# Choosing a coupler from the transmission curves

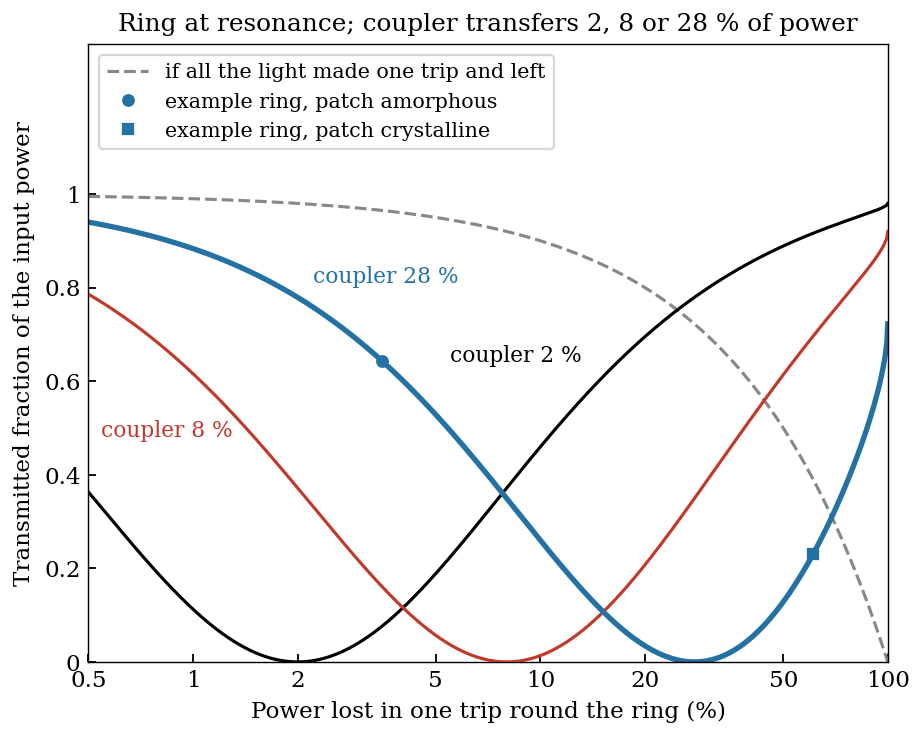

**Q: How do I get a design decision out of these curves?**

Use ratios. Start where the black curve meets the left edge, at 0.5 % loss. Move horizontally to its rising branch and read the loss there. Divide both losses by the loss at the dip: the two factors are reciprocals, to reading accuracy.

The curves are calculated for a ring beside one waveguide, with the laser kept on resonance. Light leaving the ring interferes destructively with light that passed straight by. They cancel when the loss per trip, $p$, equals the coupler's power transfer, $k$. When both are small,

$$T\approx\left(\frac{p-k}{p+k}\right)^2,$$

so the transmitted fraction $T$ depends only on $p/k$, and swapping $p/k$ for $k/p$ leaves it unchanged.

**Now your case.** Suppose a ring stores one bit as a loss of 1 % or 9 %, read by a power detector. Which coupler must you avoid? The one at the geometric mean, $k=\sqrt{1\times9}=3$ %: both states then transmit about 0.25. With $k=1$ %, they give 0 and about 0.64, which is easy to tell apart.

At high loss, read the partner off the curve itself. On the blue one, 7 % loss pairs with about 78 %, where the ratio rule would demand an impossible 110 %.